SPATIAL HOLE BURNING IN A STANDING-WAVE LASER

Problem 1. A laser rod fills a linear cavity of length L. One axial mode oscillates as two opposite travelling waves, each of intensity I. Find the gain coefficient at each position z.

Lecturer: First the premises. The waves are plane, and gain and loss per pass are small, so both waves have the same I all along the rod. The medium is a homogeneously broadened four-level system with an empty lower laser level and uniform pumping, and excitation does not migrate between ions. All gain coefficients refer to power per unit length.

Student: The two waves carry 2I between them. Why not put 2I into the saturation law and go home?

Lecturer: Because the ions respond to the local field, and fields add before they are squared. Let each wave have field amplitude E, with I proportional to E². With a node on the mirror at z = 0, the sum has amplitude 2E sin kz. The local intensity, defined by the same proportionality, is

I_loc(z) = 4I sin² kz.

Its mean is your 2I, but it runs from 0 at the nodes to 4I at the antinodes.

Student: And the saturation law?

Lecturer: Let P be the pump rate per volume, τ the upper-level lifetime, σ the emission cross-section and hν the photon energy. In the steady state the upper-level density N obeys

0 = P − N/τ − σ N I_loc/(hν).

With Is = hν/(στ) this gives N = Pτ/(1 + I_loc/Is). The gain coefficient is σN. Writing g0 = σPτ and x = I/Is, we have

g(z) = g0/(1 + 4x sin² kz).

At the nodes the gain remains g0. At the antinodes it falls to g0/(1 + 4x). That periodic pattern is the spatial hole burning.

Problem 2. Find the gain coefficient g that the oscillating mode experiences.

Student: I average g(z) over the rod. Done?

Lecturer: That gives the mean inversion, which we shall need later. The mode's gain is a matter of power. The medium delivers g(z) I_loc(z) per unit volume, and the two travelling waves together receive 2gI. Angle brackets denote the average over the rod, so

2gI = ⟨g(z) · 4I sin² kz⟩,
g = g0 ⟨2 sin² kz/(1 + 4x sin² kz)⟩.

Student: So the antinodes count double and the nodes count nothing. How do you do the integral?

Lecturer: Start with your average. The rod holds a whole number of half-waves, so averaging over θ = kz from 0 to π/2 suffices. Put t = tan θ. Then sin² θ = t²/(1 + t²) and dθ = dt/(1 + t²), so

⟨1/(1 + 4x sin² θ)⟩ = (2/π) ∫₀^∞ dt/[1 + (1 + 4x)t²] = 1/√(1 + 4x).

Now write the mode average in terms of this one:

2 sin² θ/(1 + 4x sin² θ) = (1/2x) [1 − 1/(1 + 4x sin² θ)].

Hence

g = (g0/2x) [1 − 1/√(1 + 4x)].

With s = √(1 + 4x) we have 2x = (s² − 1)/2, and the same result becomes

g = 2g0/[s(s + 1)].

Problem 3. Expand the mode gain to first order in x and compare it with a medium that saturates uniformly at the mean intensity 2I.

Student: The mean intensity is 2I, so I expect g0(1 − 2x). Does the pattern really change the first order?

Lecturer: It does. Your uniform medium has gain g0/(1 + 2x), which starts as g0(1 − 2x). For the standing wave, expand under the average:

g ≈ g0 ⟨2 sin² θ (1 − 4x sin² θ)⟩ = g0 (1 − 8x⟨sin⁴ θ⟩).

Since ⟨sin⁴ θ⟩ = 3/8,

g ≈ g0(1 − 3x).

Student: Where does the extra x come from?

Lecturer: From a correlation. The inversion is lowest where the mode draws most of its power. The mean of a square exceeds the square of the mean: ⟨(2 sin² θ)²⟩ = 3/2, whereas ⟨2 sin² θ⟩² = 1. Multiply both by 2x and you get 3x and 2x.

Problem 4. Let gth be the loss coefficient of the mode, with the mirror losses spread over the rod length. Find x at the pump ratio r = g0/gth > 1 while one mode oscillates.

Lecturer: Since g0 = σPτ, the ratio r is also the pump rate divided by its threshold value. Steady oscillation requires g = gth. In terms of s this reads

s(s + 1) = 2r.

Student: A quadratic has two roots. Which one do I keep?

Lecturer: s is a positive square root, so

s = [−1 + √(1 + 8r)]/2.

Then 4x = s² − 1, and the quadratic gives s² = 2r − s. Therefore

4x = 2r − s − 1 = [4r − 1 − √(1 + 8r)]/2.

Student: Let me test it. At r = 1 the root equals 4r − 1, so x = 0. Good. But how does it compare with my uniform medium?

Lecturer: There g0/(1 + 2x) = gth gives 4x = 2(r − 1). Subtract that from the standing-wave result:

[4r − 1 − √(1 + 8r)]/2 − 2(r − 1) = [3 − √(1 + 8r)]/2.

This is negative for r > 1, so hole burning lowers the single-mode intensity. Just above threshold, x ≈ (r − 1)/3 replaces x = (r − 1)/2, in line with the first-order coefficients of Problem 3.

Problem 5. The first mode has m half-waves in the rod, with m > 1, and lies at the line centre. A neighbour has m' = m + 1 or m − 1 half-waves, the same loss, and a cross-section smaller by the factor β < 1. Find the pump ratio r₂ at which the neighbour reaches threshold.

Student: Here I object. The line is homogeneous. The first mode clamps the gain at gth, the neighbour has the smaller cross-section, so how can it ever start?

Lecturer: For a uniform inversion your argument holds: the neighbour's gain would be βgth, below its loss at every r. But in the standing wave what is clamped is an average weighted with the first mode's pattern. The neighbour has another pattern. Near the middle of the rod the two are out of step by a quarter wave, and the neighbour's antinodes sit on the first mode's nodes, where the inversion is unsaturated.

Student: And near the mirrors they are in step, so it gains nothing there. What is the balance?

Lecturer: Take the neighbour so weak that it does not saturate the medium, and let the inversion be too slow to follow the beat between the modes. With k' = m'π/L its gain is

g' = βg0 ⟨(1 − cos 2k'z)/(1 + 4x sin² kz)⟩.

The saturated inversion is an even function of kz with period π, so its Fourier series contains the terms cos 2pkz with integers p ≥ 0. Over the rod, cos 2k'z averages to zero against each of them unless m' = pm. For m > 1 neither m + 1 nor m − 1 is a multiple of m. The cosine drops out, leaving your average from Problem 2:

g' = βg0/s.

Student: So the neighbour sees the plain mean inversion.

Lecturer: Yes. Divide by the first mode's gain, 2g0/[s(s + 1)], which equals gth:

g'/gth = β(s + 1)/2.

This grows with s, and s grows with r. The neighbour reaches threshold when s = 2/β − 1. Insert this into r = s(s + 1)/2:

r₂ = (2 − β)/β².

For a Lorentzian line of full width Δν at half maximum and a mode spacing δν, put u = 2δν/Δν. Then 1/β = 1 + u², and

r₂ = (1 + u²)(1 + 2u²) = 1 + 3u² + 2u⁴.

Student: Then a small spacing compared with the linewidth puts the second threshold right above the first.

Lecturer: Its distance from the first threshold starts as 3u².

Problem 6. Apply the result to a model Nd:YAG rod with mirrors on its end faces. Find the second threshold, and examine single-mode operation at a pump ratio of 2.

Lecturer: We take the premises above for the rod and assume its parameters: length 50 mm, refractive index n = 1.8 independent of frequency, vacuum wavelength λ = 1060 nm, and a Lorentzian linewidth of 120 GHz. The numbers that follow belong to this model.

Student: First the pattern. The nodes are λ/(2n) = 294 nm apart, and the rod holds about 1.7 × 10⁵ half-waves, so m > 1 is safe. The mode spacing is

δν = c/(2nL) = 1.67 GHz.

Lecturer: Go on to the threshold.

Student: u = 2δν/Δν = 0.0278, hence

r₂ = (1 + u²)(1 + 2u²) = 1.0023.

That is 0.23 percent above the first threshold! Can I still use the single-mode formula at r = 2?

Lecturer: As a steady state, yes; its stability is a separate question. The formula gives s = 1.56 and x = 0.360, against 0.500 for uniform saturation. Now let a weak neighbour test that state:

g'/gth = β(s + 1)/2 = 1.28.

Its gain exceeds its loss, so it grows from any small field. The single-mode state is unstable unless extra loss holds the other modes down.

Student: Are the two nearest neighbours the only ones that can grow?

Lecturer: Test the mode j spacings away. For 0 < j < m, neither m + j nor m − j is a multiple of m, so the cosine drops out again. Its line factor is 1/(1 + j²u²), and growth requires

1 + j²u² < (s + 1)/2, or j < √[(s − 1)/2]/u.

For this rod that admits j up to 19 on each side of the line centre.

The farther a mode lies from the line centre, the higher the pump ratio at which its curve crosses the line where gain equals loss. Plotted is g'/gth against r for weak modes j = 1, 10 and 20 spacings away while the first mode runs alone, with the mode spacing fixed at 1.67 GHz and the linewidth at 120 GHz. At r = 2 the first two are above that line and the third is still just below it.

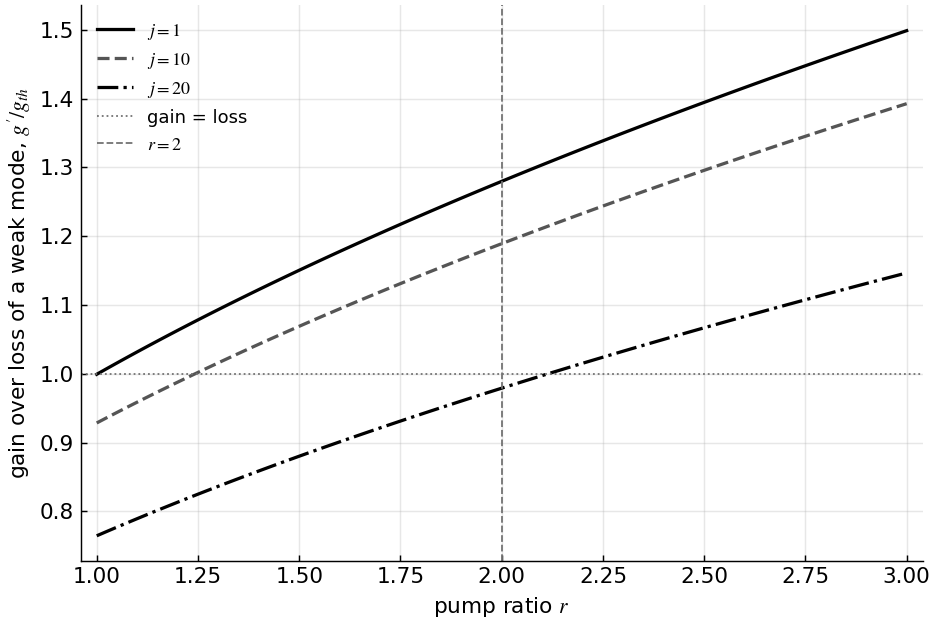

Student: So will all of those modes oscillate together?

Lecturer: That does not follow. Each of them can grow while the first mode runs alone. Once they have grown, they saturate the inversion too, and the balance must be solved again with all their intensities. What we have shown is how the single-mode state ends: the first mode leaves inversion at its nodes, and in this rod a second axial mode can use it from r₂ = 1.0023 upwards.